Suppose you want a local-density (LDA) calculation with two electrons and one fixed proton to leave the atom as much charge as it can carry without its level turning positive. Give the electrons two places to be: the atom, and one empty pocket about 30 Å wide, so far away that neither place feels the other's charge. The setting to choose is a constant potential energy $U$ per electron in the pocket. How large should it be?

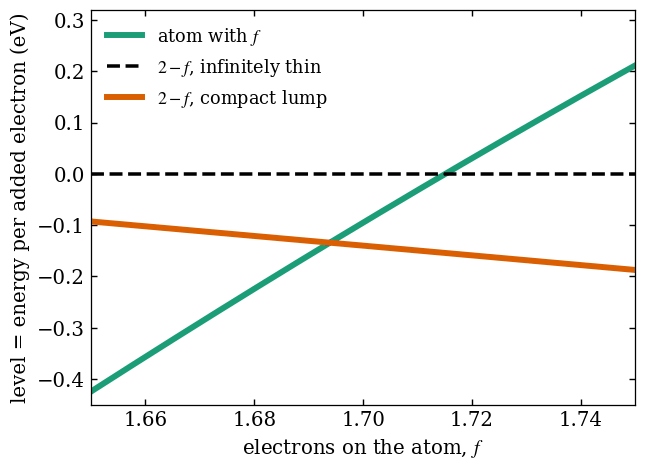

The teal curve is the level of the atom holding $f$ electrons, with equal spins and a spherical density. The orange line is the level of the other $2-f$, gathered in one lump that LDA binds through its self-interaction error (from a Gaussian trial density). Given unlimited room, this charge could split into smaller lumps far apart, at slightly lower energy. In the pocket, the repulsion between them would cost more than the splitting gains, so the single lump drawn is the one to use. The dashed line, for charge thinned out over endless space, serves here only as the zero of energy.

Charge moves towards the lower level, so atom and lump share the electrons where teal meets orange. The charge you want on the atom lies further right, where teal meets the dashed line.

**Prediction.** With $U$ switched on, the teal curve and the zero line stay where they are. Every electron in the pocket costs $U$ more, so the orange line rises by $U$ without changing slope, and the working point climbs along the teal curve.

To find the setting, start at the present teal–dashed crossing and drop vertically to the orange line. The distance is about 0.15 eV, and that is the $U$ to choose. The new teal–orange crossing should then sit at zero energy.

The slopes provide a check. Across the frame, teal rises by about 6.4 eV per electron and orange falls by about 0.9, so the two separate at 7.3 eV per electron. Raising orange by 0.15 eV should therefore move the crossing to the right by

$$\Delta f\approx\frac{0.15}{7.3}\approx0.02,$$

which is the horizontal distance between the two crossings now drawn.

The required $U$ is larger than the depth of the present teal–orange crossing, about 0.13 eV. As charge returns to the atom, the lump loses charge and its level deepens over this range: its self-repulsion fades faster than its exchange attraction. $U$ has to make up that difference too.

In practice, calculate atom and pocket separately and shift charge between them until their levels agree. A hard wall 10 Å from the proton leaves the atom's zero crossing in place. Treat 0.15 eV as a first setting, since a more flexible lump shape could change it. Don't raise $U$ further in the hope of making H⁻: the real ion binds both electrons without any such help, and the remedy for LDA's failure is a better treatment of exchange, together with correlation.